Creation and annihilation of a pair of conical intersections

1. Premises and conventions

Consider two electronic states in an orthonormal diabatic basis |1⟩, |2⟩ that does not depend on the coordinates. The Hamiltonian is a real symmetric 2×2 matrix whose elements are smooth functions of two coordinates x, y and of one control parameter λ. No other state is coupled to the pair, and any further coordinates are held fixed. With the Pauli matrices σx, σy, σz and the definitions

S = (H₁₁ + H₂₂)/2,  D = (H₂₂ − H₁₁)/2,  V = H₁₂,

the Hamiltonian is

H = S·1 − D σz + V σx.  (1)

Introduce polar variables through D + iV = ρ exp(iθ), with ρ ≥ 0. Multiplying out with the angle-difference formulas shows that the eigenvalues and eigenvectors are

E± = S ± ρ,
ψ₋ = cos(θ/2)|1⟩ − sin(θ/2)|2⟩,
ψ₊ = sin(θ/2)|1⟩ + cos(θ/2)|2⟩.  (2)

The gap between the adiabatic surfaces is 2ρ = 2√(D² + V²), so an intersection is a common zero of D and V. The mean energy S enters neither the gap nor the eigenvectors.

Differentiation of (2) gives ∇ψ₊ = ½(∇θ)ψ₋, where ∇ acts on x and y. Wherever ρ > 0, the non-adiabatic derivative coupling is therefore

F = ⟨ψ₋|∇ψ₊⟩ = ½∇θ = (D∇V − V∇D)/(2ρ²).  (3)

Let C be a simple closed loop, traversed counterclockwise in the (x, y) plane, on which ρ > 0. Its winding number is

W(C) = (1/2π) ∮ dθ = (1/π) ∮ F·dr.  (4)

Since D + iV returns to its starting value, θ changes by a multiple of 2π and W is an integer. By (2), each real eigenvector continued around C is multiplied by (−1)^W. The geometric phase is thus πW modulo 2π.

A constant rotation of the diabatic basis to cos χ|1⟩ − sin χ|2⟩ and sin χ|1⟩ + cos χ|2⟩ replaces θ by θ − 2χ, as comparison with (2) shows. It rotates the pair (D, V) and leaves W unchanged. Reversing the sign of one basis state reverses V and hence every winding number. The overall sign of the winding numbers is therefore a convention, while the relative sign of two of them is independent of that convention.

2. The winding of one cone and the conservation law

Near an intersection, let r be the displacement from it. To first order (D, V) is obtained by applying to r the matrix M whose rows are the gradient-difference vector ∇D and the interstate-coupling vector ∇V. Its determinant is

J = det(∇D, ∇V) = (∂D/∂x)(∂V/∂y) − (∂D/∂y)(∂V/∂x).  (5)

If J ≠ 0, then ρ = |Mr| to first order. The gap opens linearly in every direction, and the intersection is called conical.

On a small circle about it, r is proportional to e = (cos φ, sin φ). Inserting the linear forms into dθ = (D dV − V dD)/ρ² gives

dθ/dφ = J/|Me|².

The integral over φ follows from an area. The ellipse |Mr| ≤ 1 has the polar radius 1/|Me|, so its area is ½∮dφ/|Me|². It is also the preimage of the unit disc under M, so its area is π/|J|. Hence ∮dθ = 2πJ/|J|. The nonlinear terms of D and V contribute an amount that tends to zero with the radius of the circle, and W is an integer. For a sufficiently small circle, therefore,

W = sign J.  (6)

Now let C enclose several intersections, all conical. Where ρ > 0 the field F is locally a gradient and has no curl. Green's theorem, applied to the interior of C with a small disc removed around each cone, gives

W(C) = Σᵢ sign Jᵢ.  (7)

Finally, let λ vary over an interval in which no intersection touches the fixed loop C. The integrand of (4) is then continuous in λ, and so is W(C). A continuous integer-valued function on an interval is constant. The total winding inside C is thus conserved, whatever happens to the individual intersections in the interior.

If the interior is free of intersections at one value of λ, then W(C) = 0 throughout the interval. A single cone cannot disappear inside C, and two cones of equal winding cannot annihilate. Two cones of opposite winding are allowed to do so.

3. The fold normal form

At an intersection with J ≠ 0, the implicit function theorem solves D = V = 0 for a smooth, locally unique path x(λ), y(λ). Such a cone moves when λ changes, but it persists. Creation or annihilation requires an intersection with J = 0. Place this point at x = y = 0, λ = 0.

The first premise for a fold is that M has rank one there. The vectors ∇D and ∇V are then linearly dependent, but not both zero. One combination of them vanishes, and the basis angle χ can be chosen to make that combination the new ∇V. A rotation of the coordinate axes then brings ∇D along +x. At the origin,

∇D = (g, 0) with g > 0,  ∇V = (0, 0).

The second and third premises are that, in this frame and at the origin,

b = ½ ∂²V/∂y² ≠ 0,  κ = −∂V/∂λ ≠ 0.

We may take b > 0. If b is negative, the basis rotation χ = π/2 reverses both D and V, and a rotation of the axes by π restores g > 0 without changing the new sign of b. Neither operation alters a winding number.

The leading terms gx, by² and κλ are comparable when y is of the order of a small quantity s while x and λ are of order s². In this counting xy, λy and y³ are of third order, and x², xλ and λ² are of fourth order. Taylor's theorem gives

D = gx + pλ + qy² + O(s³),
V = by² − κλ + O(s³),

where p = ∂D/∂λ and q = ½ ∂²D/∂y² at the origin. Take x + (pλ + qy²)/g as the new coordinate x. This shear has unit Jacobian determinant, so it preserves J and the sense of every loop, and it preserves the counting of orders. With μ = κλ, the leading terms are the fold normal form

D = gx,  V = by² − μ,  g > 0, b > 0.  (8)

Sections 4 and 5 treat (8) as it stands. To carry the results back to the original Hamiltonian, divide D and V by s² and use x/s², y/s and μ/s² as variables. On a bounded region of these variables the remainders and their first derivatives are O(s). Conical zeros of (8) then persist by the implicit function theorem, with the same winding. Their distance from the origin, their slope ∂V/∂y and the smallest gap on the side without intersections acquire relative corrections of at most order s, that is, of order √|μ|.

4. Positions, slopes and gap

For the normal form the gap is

E₊ − E₋ = 2√[g²x² + (by² − μ)²].  (9)

It vanishes when x = 0 and by² = μ. There are three cases.

For μ > 0 there are two intersections, at

x = 0,  y = ±y₀,  y₀ = √(μ/b).  (10)

Writing y = ±y₀ + δy gives V = ±2by₀ δy + b δy². At the two points, therefore, ∇D = (g, 0) and ∇V = (0, h), with

h = ±2√(bμ),  J = gh = ±2g√(bμ).  (11)

Both intersections are conical, with the local gap 2√(g²x² + h²δy²). By (6), the cone at +y₀ has winding +1 and the cone at −y₀ has winding −1. As μ decreases to zero, the slope g stays fixed, while the separation 2y₀ and the slope |h| vanish as √μ. The ratio of the quadratic to the linear term of V has magnitude |δy|/(2y₀), so the region in which each cone is linear shrinks together with the separation.

For μ = 0 the two points have merged at the origin. The gap is 2√(g²x² + b²y⁴), which is linear in |x| along the x axis and quadratic along the y axis. Here J = 0, and the contact is not conical.

For μ < 0 we have V = by² + |μ| ≥ |μ|. No intersection remains, and the smallest gap, reached at the origin, is

(E₊ − E₋)min = 2|μ|.  (12)

For either sign of μ ≠ 0, expansion of (9) to second order about the origin gives

ρ = |μ| + g²x²/(2|μ|) − (sign μ) by² + …

For μ > 0 the origin is thus a saddle point of the gap, of height 2μ, between the two cones. For μ < 0 it is the minimum of an avoided crossing.

5. The winding through the merger

Inserting (8) into (3) gives the coupling field

F_x = −g(by² − μ)/(2ρ²),  F_y = gbxy/ρ².  (13)

Its circulation can be found in closed form for any μ. Take the rectangle −L ≤ x ≤ L, y₁ ≤ y ≤ y₂, and let V₁ and V₂, both nonzero, be the values of by² − μ on its lower and upper edges.

On a horizontal edge V is constant and dθ = −gV dx/(g²x² + V²). The lower edge, traversed toward +x, contributes −2 arctan(gL/V₁). The upper edge, traversed toward −x, contributes +2 arctan(gL/V₂).

On the right edge D = gL and dθ = gL dV/(g²L² + V²), which integrates to arctan(V₂/(gL)) − arctan(V₁/(gL)). On the left edge both D and the direction of travel are reversed, so the contribution is the same. Adding the four edges and using arctan z + arctan(1/z) = (π/2) sign z gives ∮dθ = π(sign V₂ − sign V₁), or

W = (sign V₂ − sign V₁)/2.  (14)

For μ > 0, V is negative between the cones and positive beyond them. A rectangle around the upper cone has V₁ < 0 < V₂ and W = +1. One around the lower cone has V₂ < 0 < V₁ and W = −1. Both agree with (6).

A rectangle around both cones has V₁ > 0 and V₂ > 0, so W = 0. These two signs do not change as μ is lowered through zero. The total winding is zero before, at and after the merger, as the conservation law requires. A real eigenvector changes sign around either cone, but not around the pair or around the merged contact.

The derivative coupling survives the annihilation. On the line y = 0, equation (13) becomes

F_x = gμ/[2(g²x² + μ²)],  ∫F_x dx = (π/2) sign μ,  (15)

where the integral runs over the whole line. This is a Lorentzian of half-width |μ|/g and peak magnitude g/(2|μ|). Along this line the adiabatic states rotate through π/2 on both sides of the merger, and the sense of the rotation reverses at μ = 0.

6. The analogue in k-space: a strained honeycomb lattice

As a model of uniaxially strained graphene, take a honeycomb lattice with one orbital on each site of the two sublattices A and B. The orbitals are orthonormal, all site energies are zero, and electrons hop between nearest neighbours with real matrix elements. The two components of the wave vector k take the place of the nuclear coordinates.

Let a be the unstrained bond length. Stretch all bond vectors by the factor 1 + ε along y, the zigzag direction, and leave their x components unchanged. The three bonds from an A site are then

(a, 0) and (−a/2, ±w),  w = (√3/2)a(1 + ε).

The first has the hopping element −t₀ and the other two have −t, with t₀ and t positive. Summing the Bloch phases over the bonds gives

H_AB = −exp(iak_x) f(k),
f(k) = t₀ + 2t exp(−iuk_x) cos(wk_y),  u = 3a/2.  (16)

Absorb the prefactor −exp(iak_x) into the phase of the B Bloch state. It is smooth and single-valued in the k plane, so it changes neither the energies nor the winding around a closed loop. The Hamiltonian becomes (Re f)σx − (Im f)σy.

The constant unitary matrix U = (1 + iσx)/√2 satisfies U†σxU = σx and U†σyU = σz. It turns this Hamiltonian into the real form (1), with S = 0, D = Im f and V = Re f. The band energies are ±|f|, and the conical intersections are the Dirac points. Measuring the wave vector by x = k_x − π/u and y = k_y, we obtain

D = 2t sin(ux) cos(wy),
V = t₀ − 2t cos(ux) cos(wy).  (17)

With the counting of orders used in Section 3, D = 2tux + O(s⁴) and V = t₀ − 2t + tw²y² + O(s⁴). This is the normal form (8), with no shear needed, and

g = 2tu,  b = tw²,  μ = 2t − t₀.  (18)

We evaluate g and b at the actual strain. They differ from their values at the merger by terms of order μ, which affect D and V at order s⁴.

The zeros of (17) can also be found without expansion. The condition D = 0 requires cos(wy) = 0 or sin(ux) = 0. The first choice leaves V = t₀ ≠ 0. The second gives x = 0, up to the reciprocal lattice vectors (π/u, ±π/w), and V = 0 then requires cos(wy) = t₀/(2t).

For μ > 0 define η = μ/(4t), which lies between 0 and 1/2. The last condition reads sin²(wy/2) = η. The lattice therefore has two Dirac points per reciprocal cell, at y = ±y_L, where

y_L = (2/w) arcsin √η = y₀(1 + η/6 + …).  (19)

At these points ∂D/∂y and ∂V/∂x vanish, and the other two derivatives of (17) are

g_L = ∂D/∂x = t₀u = g(1 − 2η),
h_L = ∂V/∂y = ±w√(4t² − t₀²) = ±2√(bμ) √(1 − η).  (20)

Equations (19) and (20) reduce to (10) and (11) as η → 0. The determinants g_L h_L have opposite signs, so the windings are +1 and −1. Their sum must vanish, because f is periodic in the reciprocal lattice and the contributions to (4) from opposite edges of a reciprocal cell cancel.

For μ < 0, the triangle inequality applied to (16) gives |f| ≥ t₀ − 2t, with equality at x = y = 0. The band gap of the lattice is 2(t₀ − 2t) = 2|μ|, in agreement with (12).

7. Numerical illustration

Assume that the hopping amplitude of a bond of length ℓ is t₀ exp[−β(ℓ/a − 1)]. The bond along x keeps its length, while the other two have

ℓ/a = √[1/4 + 3(1 + ε)²/4].

The merger condition 2t = t₀ becomes ℓ/a = 1 + (ln 2)/β. Solving for the strain gives

ε_c = √{[4(1 + (ln 2)/β)² − 1]/3} − 1.  (21)

With the control parameter λ = ε_c − ε, the coefficient κ equals −2 dt/dε at ε_c:

κ = 3βt₀(1 + ε_c)/[4(1 + (ln 2)/β)].  (22)

It is nonzero, as are g and b, so all three premises of the fold hold.

Take the assumed model parameters a = 0.14 nm, t₀ = 3 eV and β = 3. The values that follow belong to this model. The Dirac points merge at ε_c = 0.299, where g = 0.630 eV nm, b = 0.0372 eV nm² and κ = 7.12 eV. At two smaller strains, the normal form (10), (11) and the lattice results (19), (20) give:

Strain ε | 0.2 | 0.29
t (eV) | 1.894 | 1.532
μ (eV) | 0.789 | 0.0645
η | 0.104 | 0.0105
y₀, normal form (nm⁻¹) | 4.435 | 1.312
y_L, lattice (nm⁻¹) | 4.515 | 1.314
Magnitude of h, normal form (eV nm) | 0.3556 | 0.09834
Magnitude of h_L, lattice (eV nm) | 0.3366 | 0.09782

The lattice position exceeds the normal-form position by 1.8 percent at the first strain and by 0.18 percent at the second, following the term η/6 of (19). At ε = 0.29, numerical integration of (4) with the lattice functions (17) gives W = +1 around the point at +y_L, W = −1 around the point at −y_L, and W = 0 around a loop that encloses both.

At ε = 0.32, beyond the merger, μ = −0.146 eV. The two Dirac points have annihilated, the winding around the enclosing loop is still 0, and the bands are separated by the gap 2|μ| = 0.293 eV.

The two zeros of V approach each other as the strain grows, join at ε_c and are absent at ε = 0.32, as the plot of (17) along x = 0 shows for the values of a, t₀ and β assumed above. On this line D = 0 and the gap is 2|V|, so the crossings of V = 0 are the Dirac points, and their opposite slopes give the windings −1 and +1. The parabola of the normal form (8), drawn for ε = 0.2, crosses zero just inside the lattice curve.

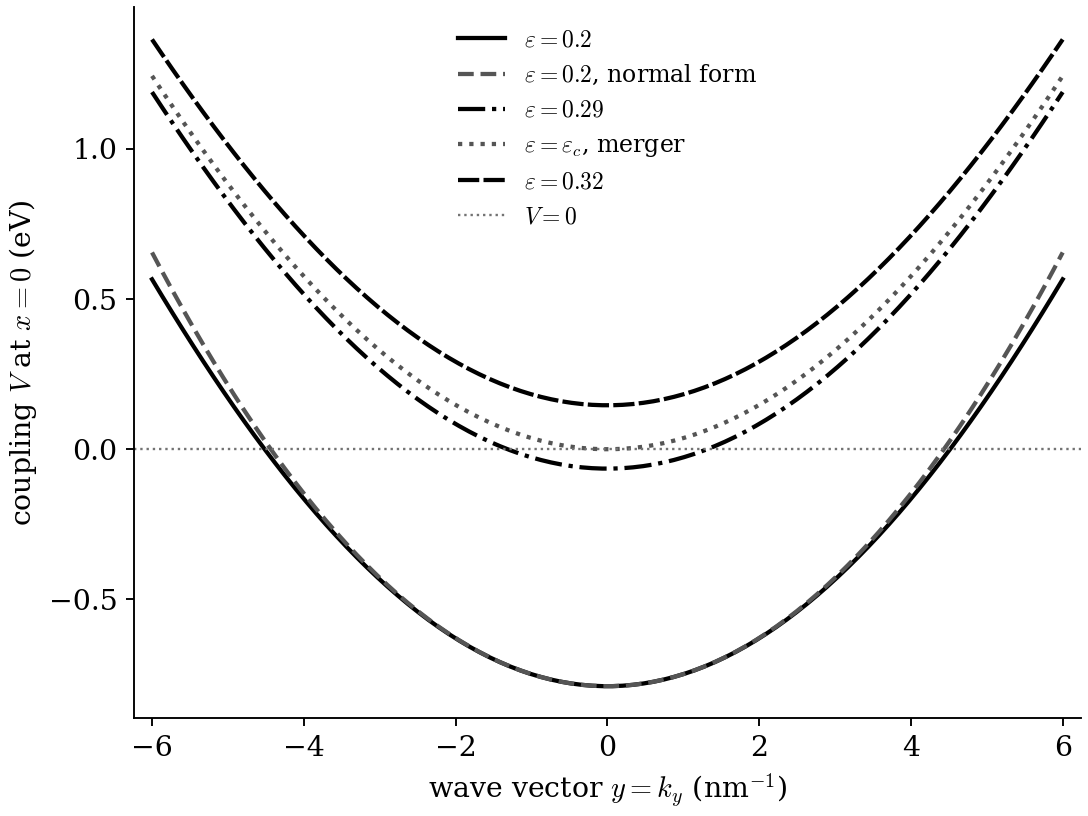

